\section*{Office hours: reading exponents and a charge out of nuclear-attraction integrals}

\textbf{Lecturer:} Here is the model, in Hartree atomic units. A rock-salt array of point charges stands for MgO: $+q$ on each Mg site and $-q$ on each O site, with an assumed Mg--O spacing $R$ of 4.0 bohr. One Gaussian $e^{-a r_A^2}$ sits on a Mg site $A$ and one Gaussian $e^{-b r_B^2}$ on the neighbouring O site $B$. The $x$ axis runs from $A$ to $B$. With a common normalisation factor $\mathcal N$, the listed quantities are
\begin{equation}
\begin{aligned}
S_{ij}&=\mathcal N\!\int (x-A_x)^i(x-B_x)^j e^{-ar_A^2-br_B^2}\,d^3r,\\
U_{ij}&=q\,\mathcal N\,\Theta_{ij}^0 ,
\end{aligned}
\end{equation}
where $\Theta_{ij}^0$ is the same integral, without $\mathcal N$, with $1/r_C$ inserted, and $r_C$ is the distance from a charge $+q$ at $C$.

These values were made for the exercise and rounded to four decimals. The charge is the one on the Mg site itself, $C=A$.

\begin{center}
\begin{tabular}{cccc}
$S_{00}$ & $S_{10}$ & $U_{00}$ & $U_{10}$\\ \hline
0.1489 & 0.3812 & 0.0978 & 0.2152
\end{tabular}
\end{center}

Find $a$, $b$ and $q$.

\textbf{Student:} The overlaps I can handle. But $1/r_C$ isn't a Gaussian, so why should there be a recurrence?

\textbf{Lecturer:} Write it as a superposition of Gaussians, $1/r_C=(2/\sqrt\pi)\int_0^\infty e^{-s^2r_C^2}ds$. Set $p=a+b$, $\mathbf P=(a\mathbf A+b\mathbf B)/p$ and $t^2=s^2/(p+s^2)$. Write $X_{PA}=P_x-A_x$, and likewise for other pairs. Define $\Theta_{ij}^N$ by putting an extra weight $t^{2N}$ into the $s$ integral.

At fixed $s$ the product of the Gaussians has exponent $\zeta=p+s^2$ and centre $Q_x=P_x-t^2X_{PC}$ along $x$. The integral of the $x$ derivative of $(x-A_x)^i(x-B_x)^je^{-\zeta(x-Q_x)^2}$ vanishes, so the one-dimensional integrals obey
\begin{equation}
I_{i+1,j}=X_{QA}I_{ij}+\frac{1}{2\zeta}\left(i\,I_{i-1,j}+j\,I_{i,j-1}\right).
\end{equation}
Now insert $X_{QA}=X_{PA}-t^2X_{PC}$ and $1/(2\zeta)=(1-t^2)/(2p)$.

\textbf{Student:} So each $t^2$ raises $N$ by one, and that's all the extra index does?

\textbf{Lecturer:} Yes. Integrating over $s$ gives the Obara--Saika recurrence:
\begin{equation}
\begin{aligned}
\Theta_{i+1,j}^N={}&X_{PA}\Theta_{ij}^N-X_{PC}\Theta_{ij}^{N+1}
+\frac{i}{2p}\left(\Theta_{i-1,j}^N-\Theta_{i-1,j}^{N+1}\right)\\
&+\frac{j}{2p}\left(\Theta_{i,j-1}^N-\Theta_{i,j-1}^{N+1}\right).
\end{aligned}
\end{equation}
To start it, do the three-dimensional Gaussian integral for $i=j=0$ and use $ds=\sqrt p\,(1-t^2)^{-3/2}dt$:
\begin{equation}
\begin{aligned}
\Theta_{00}^N&=\frac{2\pi}{p}K_{AB}F_N(pR_{PC}^2),\qquad K_{AB}=e^{-abR^2/p},\\
F_N(T)&=\int_0^1t^{2N}e^{-Tt^2}dt .
\end{aligned}
\end{equation}

\textbf{Student:} I still have $a$ and $b$ tangled up inside a Boys function, with $q$ and $\mathcal N$ multiplying it.

\textbf{Lecturer:} Take ratios. The part of $x-A_x$ that is odd about $P_x$ integrates to zero, so $u\equiv S_{10}/S_{00}=X_{PA}$. With $C=A$ we have $X_{PC}=X_{PA}=u$, and the recurrence gives $\Theta_{10}^0=u(\Theta_{00}^0-\Theta_{00}^1)$. Hence
\begin{equation}
y\equiv\frac{U_{10}S_{00}}{U_{00}S_{10}}=1-\frac{F_1(T)}{F_0(T)},\qquad T=pu^2 .
\end{equation}
Both $q$ and $\mathcal N$ have cancelled.

\textbf{Student:} Couldn't two different values of $T$ give the same $y$?

\textbf{Lecturer:} No. Let $f=F_1/F_0$. Since $F_N'=-F_{N+1}$,
\begin{equation}
-f'(T)=g(T)\equiv\frac{F_2}{F_0}-\left(\frac{F_1}{F_0}\right)^2 .
\end{equation}
This $g$ is the variance of $t^2$ under the weight $e^{-Tt^2}$ on $[0,1]$, so it is positive and $f$ falls steadily. It starts at $f(0)=1/3$. Integration by parts gives $F_1=(F_0-e^{-T})/(2T)$, so $f<1/(2T)$ and $f$ tends to zero. Any $y$ between $2/3$ and 1 therefore fixes one positive $T$.

\textbf{Student:} The table gives $u=$ 2.560 bohr and $y=$ 0.8595, which is in that range. Solving numerically, I get $T=$ 3.28.

The curve rises steadily and meets the table's value of $y$ only once, at a point where it's already flatter than at small $T$. It shows $1-F_1(T)/F_0(T)$ against $T$, with no other parameter to hold fixed; the marked lines are the table's $y$ and my solution for $T$.

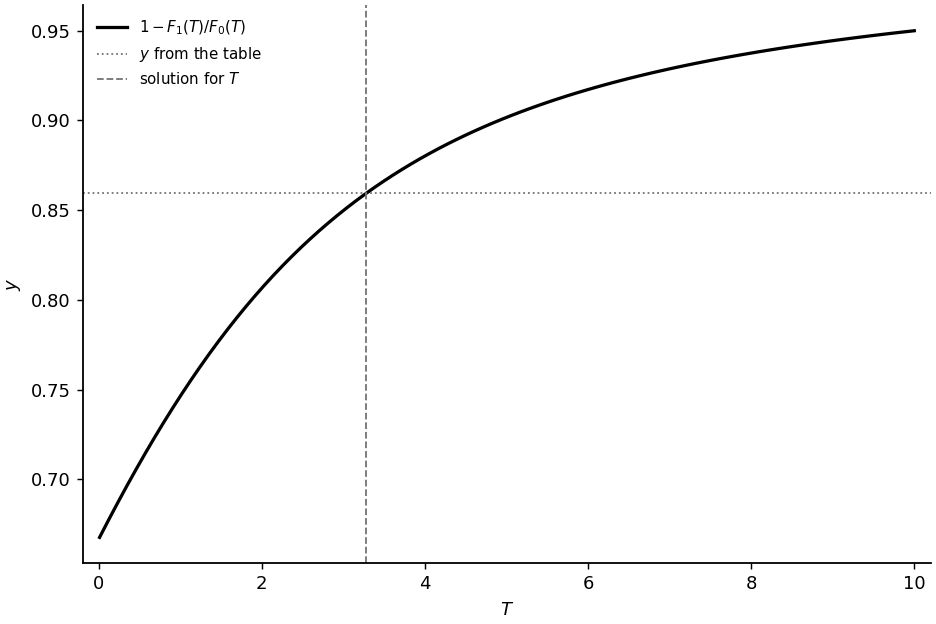

\textbf{Lecturer:} Then $p=T/u^2$. Since $u=bR/p$, the exponents separate. The charge follows from $S_{00}=\mathcal NK_{AB}(\pi/p)^{3/2}$:
\begin{equation}
b=\frac{pu}{R},\qquad a=p-b,\qquad
q=\frac{U_{00}}{S_{00}}\,\frac{\sqrt{\pi/p}}{2F_0(T)} .
\end{equation}

\textbf{Student:} That gives $a=$ 0.180 and $b=$ 0.321 in bohr$^{-2}$, and $q=$ 1.699. The largest relative rounding error in the table is 0.051 per cent. May I quote that for the exponents?

\textbf{Lecturer:} Carry the errors through first. Let $\varepsilon_X=dX/X$ for a datum $X$, and hold $R$ fixed. From $dT=dy/g$,
\begin{equation}
\begin{aligned}
\frac{dT}{T}&=\kappa\,\frac{dy}{y},\qquad \kappa=\frac{y}{Tg(T)},\\
\frac{dy}{y}&=\varepsilon_{U_{10}}-\varepsilon_{U_{00}}+\varepsilon_{S_{00}}-\varepsilon_{S_{10}} .
\end{aligned}
\end{equation}
Here $\kappa=$ 8.02, so relative errors in $y$ are amplified by that factor in $T$.

\textbf{Student:} Then I add the error of $u$ as if it were independent?

\textbf{Lecturer:} No, because $u$ and $y$ share both overlaps. Keep the signs until you reach the original data:
\begin{equation}
\begin{aligned}
\frac{db}{b}&=\kappa(\varepsilon_{U_{10}}-\varepsilon_{U_{00}})+(\kappa+1)(\varepsilon_{S_{00}}-\varepsilon_{S_{10}}),\\
\frac{da}{a}&=\kappa(\varepsilon_{U_{10}}-\varepsilon_{U_{00}})
+\left(\kappa+2+\frac{u}{R-u}\right)(\varepsilon_{S_{00}}-\varepsilon_{S_{10}}).
\end{aligned}
\end{equation}
For the charge, $-d\ln F_0=f\,dT$ and $fT=\frac12-e^{-T}/(2F_0)$. The halves cancel against the error of $\sqrt{1/p}$, leaving
\begin{equation}
\begin{aligned}
\frac{dq}{q}&=(1+\theta)(\varepsilon_{U_{00}}+\varepsilon_{S_{10}})-\theta\,\varepsilon_{U_{10}}-(2+\theta)\,\varepsilon_{S_{00}},\\
\theta&=\frac{\kappa e^{-T}}{2F_0(T)} .
\end{aligned}
\end{equation}

\textbf{Student:} With $\theta=$ 0.311, the charge escapes most of the amplification.

\textbf{Lecturer:} Give each datum an error of half a unit in its fourth decimal, and choose the signs so that all terms add. To first order the bounds are 1.1 per cent for $a$, 1.0 per cent for $b$ and 0.17 per cent for $q$. So
\begin{equation}
\begin{aligned}
a&=0.180\pm0.002\ \text{bohr}^{-2},\\
b&=0.321\pm0.003\ \text{bohr}^{-2},\\
q&=1.699\pm0.003.
\end{aligned}
\end{equation}

\textbf{Student:} All four data went into fixing the three parameters and $\mathcal N$. What would count as a test?

\textbf{Lecturer:} A value you haven't used. For the next Mg charge along the axis, at distance $2R$ from $A$, the exercise lists $U_{11}=-$0.1123. Now $X_{PC}=u-2R$ and $X_{PB}=u-R$. Swapping the roles of $A$ and $B$ in the recurrence raises $j$, so
\begin{equation}
\begin{aligned}
\Theta_{01}^N&=X_{PB}\Theta_{00}^N-X_{PC}\Theta_{00}^{N+1},\\
\Theta_{11}^0&=X_{PA}\Theta_{01}^0-X_{PC}\Theta_{01}^1+\frac{1}{2p}\left(\Theta_{00}^0-\Theta_{00}^1\right).
\end{aligned}
\end{equation}
The prefactor comes from the overlap: $q\,\mathcal N\,\Theta_{00}^N=2qS_{00}\sqrt{p/\pi}\,F_N(pX_{PC}^2)$.

\textbf{Student:} I predict $U_{11}=-$0.1123, within 1 per cent of the listed value. That tests the inferred parameters together with the premise that both Mg sites carry the same charge.